\section*{Focus range of a three-beam grating image}

\subsection*{Problem}

A g-line projection lens with vacuum wavelength $\lambda=436\,\mathrm{nm}$ and numerical aperture $\mathrm{NA}=0.28$ images a binary grating of equal lines and spaces. The pitch is $p=2000\,\mathrm{nm}$, so the nominal space width is $w_0=p/2=1000\,\mathrm{nm}$; all lateral dimensions refer to the wafer side. The mask is lit by one coherent plane wave along the optical axis. The image forms in a homogeneous, lossless medium of refractive index $n=1$.

Use the following model. The field is scalar. The mask is thin and infinitely periodic, with amplitude transmission 1 in the spaces and 0 in the lines. The lens blocks the diffraction orders outside its aperture and delivers the others to the best-focus plane $z=0$ with unchanged amplitude and phase. The intensity $I$ is the squared modulus of the field, normalized to 1 for a clear mask. The resist is a threshold detector in the plane at defocus $z$: it clears wherever the product of dose $D$ and intensity exceeds a fixed value.

\begin{enumerate}
\item[(a)] Find the orders that form the image, and the intensity at defocus $z$.
\item[(b)] Derive the normalized image log-slope (NILS) at the nominal edge. Evaluate it at $z=1$, $2$ and $3\,\mu\mathrm{m}$.
\item[(c)] Find the focus range over which NILS is at least $N_{\min}=6$. Find the width change caused by a dose error of 1\,\% at best focus and at the ends of this range, and check that the lines stay intact at nominal dose.
\item[(d)] Derive the small-angle scaling of the focus range. Apply it to pitches of 3000 and 4000 nm, and to the original pitch in a model immersion medium with an assumed index of 1.4, at the same $\lambda$ and NA.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Orders and image intensity}

Put $x=0$ at the center of a space, so that the nominal edges lie at $x=\pm p/4$. The amplitude of order $m$ is the Fourier coefficient of the mask transmission,
\begin{equation}
a_m=\frac{1}{p}\int_{-p/4}^{p/4}e^{-2\pi i m x/p}\,dx=\frac{\sin(m\pi/2)}{m\pi}\quad(m\neq0),\qquad a_0=\frac12 .
\end{equation}
Thus $a_{\pm1}=1/\pi$, and the even orders other than zero vanish.

Order $m$ travels at an angle $\theta_m$ to the axis, with $n\sin\theta_m=m\lambda/p$, and passes the lens if $|m|\lambda/p<\mathrm{NA}$. Here $\lambda/p=0.218$, so the first orders pass, while the second orders, at $2\lambda/p=0.436$, and all higher ones are blocked. Since $a_{\pm2}=0$, the image consists of the three beams $m=0,\pm1$ whenever the first orders pass and the third do not:
\begin{equation}
\frac{\lambda}{\mathrm{NA}}<p<\frac{3\lambda}{\mathrm{NA}} .
\label{eq:window}
\end{equation}
For this lens the pitch limits are $1.56\,\mu\mathrm{m}$ and $4.67\,\mu\mathrm{m}$.

With time dependence $e^{-i\omega t}$ and $z$ increasing along the direction of propagation, order $m$ is the plane wave $a_m\exp[i(2\pi m x/p+k_m z)]$. Its wave vector has length $2\pi n/\lambda$, so its axial component is
\begin{equation}
k_m=\frac{2\pi}{\lambda}\sqrt{n^2-\frac{m^2\lambda^2}{p^2}} .
\end{equation}
The axial phase of the zero order minus that of either first order is therefore
\begin{equation}
\phi=(k_0-k_1)z=\kappa z,\qquad
\kappa=\frac{2\pi}{\lambda}\left[n-\sqrt{n^2-\frac{\lambda^2}{p^2}}\right].
\label{eq:phase}
\end{equation}
Adding the three waves and dropping the common factor $e^{ik_0z}$ gives the field
\begin{equation}
U(x,z)=\frac12+\frac{2}{\pi}\cos\left(\frac{2\pi x}{p}\right)e^{-i\phi},
\end{equation}
and its squared modulus is
\begin{equation}
I(x,z)=\frac14+\frac{2}{\pi}\cos\left(\frac{2\pi x}{p}\right)\cos\phi+\frac{4}{\pi^2}\cos^2\left(\frac{2\pi x}{p}\right).
\label{eq:image}
\end{equation}
Defocus acts through the middle term, the interference of the zero order with the first orders. The last term comes from the two first orders, which share the same $k_m$, and is independent of $z$.

\subsubsection*{(b) NILS through focus}

Define NILS with a sign, positive when the intensity falls from the space into the line:
\begin{equation}
\mathrm{NILS}=-w_0\left.\frac{\partial\ln I}{\partial x}\right|_{x=p/4}.
\label{eq:def}
\end{equation}
At $x=p/4$ the factor $\cos(2\pi x/p)$ is zero and its derivative is $-2\pi/p$. The last term of Eq.~\eqref{eq:image} then contributes to neither the intensity nor the slope, which leaves
\begin{equation}
I=\frac14,\qquad \frac{\partial I}{\partial x}=-\frac{4}{p}\cos\phi .
\end{equation}
Inserting these in Eq.~\eqref{eq:def} gives
\begin{equation}
\mathrm{NILS}=\frac{p}{2}\cdot\frac{(4/p)\cos\phi}{1/4}=8\cos\phi .
\label{eq:nils}
\end{equation}
The edge intensity is $1/4$ at every defocus. We take as nominal the dose that puts the resist threshold at $I=1/4$, so that this edge stays at its nominal position through focus.

For the given data, Eq.~\eqref{eq:phase} yields
\begin{equation}
\kappa=\frac{2\pi}{0.436\,\mu\mathrm{m}}\times 0.02405=0.3466\,\mathrm{rad}/\mu\mathrm{m}.
\end{equation}
The table lists the resulting phase and NILS, together with the intensity at the line center, $x=p/2$, from Eq.~\eqref{eq:image}.

\begin{center}
\begin{tabular}{cccc}
\hline
$z$ ($\mu$m) & $\phi$ (rad) & NILS & $I(p/2,z)$ \\
\hline
0 & 0 & 8 & 0.019 \\
1 & 0.347 & 7.52 & 0.057 \\
2 & 0.693 & 6.15 & 0.166 \\
3 & 1.040 & 4.05 & 0.333 \\
\hline
\end{tabular}
\end{center}

\subsubsection*{(c) Usable focus range}

Define the depth of focus, DOF, as the full length of the interval around $z=0$ in which $\mathrm{NILS}\ge N_{\min}$. By Eq.~\eqref{eq:nils} this interval is $|\phi|\le\phi_c$, with
\begin{equation}
\phi_c=\arccos\frac{N_{\min}}{8}=0.7227\,\mathrm{rad}.
\end{equation}
Hence
\begin{equation}
\mathrm{DOF}=\frac{2\phi_c}{\kappa}=\frac{2\times 0.7227\,\mathrm{rad}}{0.3466\,\mathrm{rad}/\mu\mathrm{m}}=4.17\,\mu\mathrm{m},
\label{eq:dof}
\end{equation}
which extends to $z=\pm 2.09\,\mu\mathrm{m}$.

The printed space width $w$ follows from holding $D\,I(w/2,z)$ at the resist threshold. At fixed $z$, logarithmic differentiation gives $d\ln D+\frac12(\partial\ln I/\partial x)\,dw=0$. At $w=w_0$, Eq.~\eqref{eq:def} turns this into
\begin{equation}
\frac{d\ln w}{d\ln D}=\frac{2}{\mathrm{NILS}} .
\end{equation}
To first order, a dose increase of 1\,\% widens the space by $2.50\,\mathrm{nm}$ at best focus and by $3.33\,\mathrm{nm}$ at the ends of the focus range.

A line stays intact if its whole interior lies below the threshold. Writing $C=\cos(2\pi x/p)$, Eq.~\eqref{eq:image} becomes
\begin{equation}
I-\frac14=\frac{2}{\pi}\,C\left(\cos\phi+\frac{2}{\pi}\,C\right).
\end{equation}
Inside a line $-1\le C<0$, so the bracket must be positive. It is smallest at the line center, $C=-1$, and the condition is therefore
\begin{equation}
\cos\phi>\frac{2}{\pi},\qquad\text{that is,}\qquad \mathrm{NILS}>\frac{16}{\pi}=5.09.
\end{equation}
The line center reaches the threshold at $|z|=\arccos(2/\pi)/\kappa=2.54\,\mu\mathrm{m}$. This lies outside the range found in Eq.~\eqref{eq:dof}, so the lines stay intact throughout that range at nominal dose. At $z=3\,\mu\mathrm{m}$ the tabulated center intensity exceeds $1/4$, and a spurious space opens along the middle of each line.

The condition for intact lines can be seen in the intensity of Eq.~\eqref{eq:image}, plotted over one period with the line in the middle, at the four tabulated values of $z$ for $p=2000\,\mathrm{nm}$, $\lambda=436\,\mathrm{nm}$ and $n=1$. All curves cross the threshold $I=1/4$ at the nominal edges, but defocus flattens the slope there and raises the intensity at the line center. The center is still below the threshold at $z=2\,\mu\mathrm{m}$, where $I=0.166$, and above it at $z=3\,\mu\mathrm{m}$, where $I=0.333$.

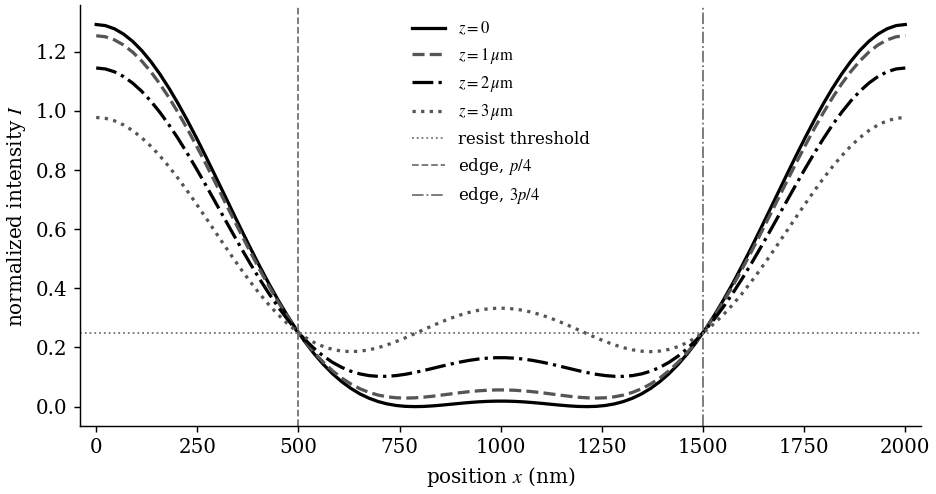

\subsubsection*{(d) Scaling with pitch and index}

Let $\theta=\theta_1$, so that $\sin\theta=\lambda/(np)$. Rationalizing the bracket in Eq.~\eqref{eq:phase} gives
\begin{equation}
n-\sqrt{n^2-\frac{\lambda^2}{p^2}}=\frac{\lambda^2}{np^2(1+\cos\theta)} .
\end{equation}
Equation~\eqref{eq:dof} then takes the form
\begin{equation}
\mathrm{DOF}=\frac{2\phi_c}{\pi}\,\frac{np^2}{\lambda}\,\frac{1+\cos\theta}{2}.
\label{eq:full}
\end{equation}
For small $\theta$ the last factor tends to 1, and the focus range approaches
\begin{equation}
\mathrm{DOF}_0=\frac{2\phi_c}{\pi}\,\frac{np^2}{\lambda}.
\label{eq:small}
\end{equation}
Because $\phi_c$ is fixed by the NILS requirement, the small-angle focus range scales as $np^2/\lambda$.

Dividing the two expressions gives $\mathrm{DOF}_0/\mathrm{DOF}=1+\tan^2(\theta/2)$. The small-angle form thus overestimates the range by 1.22\,\% for the original grating. For any pitch that satisfies Eq.~\eqref{eq:window} we have $\sin\theta<\mathrm{NA}/n$, which bounds the overestimate by 2.04\,\% at $n=1$.

All the requested pitches satisfy Eq.~\eqref{eq:window}, so Eqs.~\eqref{eq:full} and \eqref{eq:small} apply:

\begin{center}
\begin{tabular}{cccc}
\hline
$p$ (nm) & $n$ & DOF ($\mu$m) & $\mathrm{DOF}_0$ ($\mu$m) \\
\hline
2000 & 1 & 4.17 & 4.22 \\
3000 & 1 & 9.45 & 9.50 \\
4000 & 1 & 16.83 & 16.88 \\
2000 & 1.4 & 5.87 & 5.91 \\
\hline
\end{tabular}
\end{center}

Doubling the pitch multiplies the focus range by 4.04, against 4 from the small-angle law. The model immersion medium multiplies it by 1.41, against the index ratio of 1.4. The numerical aperture is absent from Eq.~\eqref{eq:full}: for this equal line-space grating under coherent axial light, changing NA leaves both NILS and the focus range unchanged as long as Eq.~\eqref{eq:window} holds.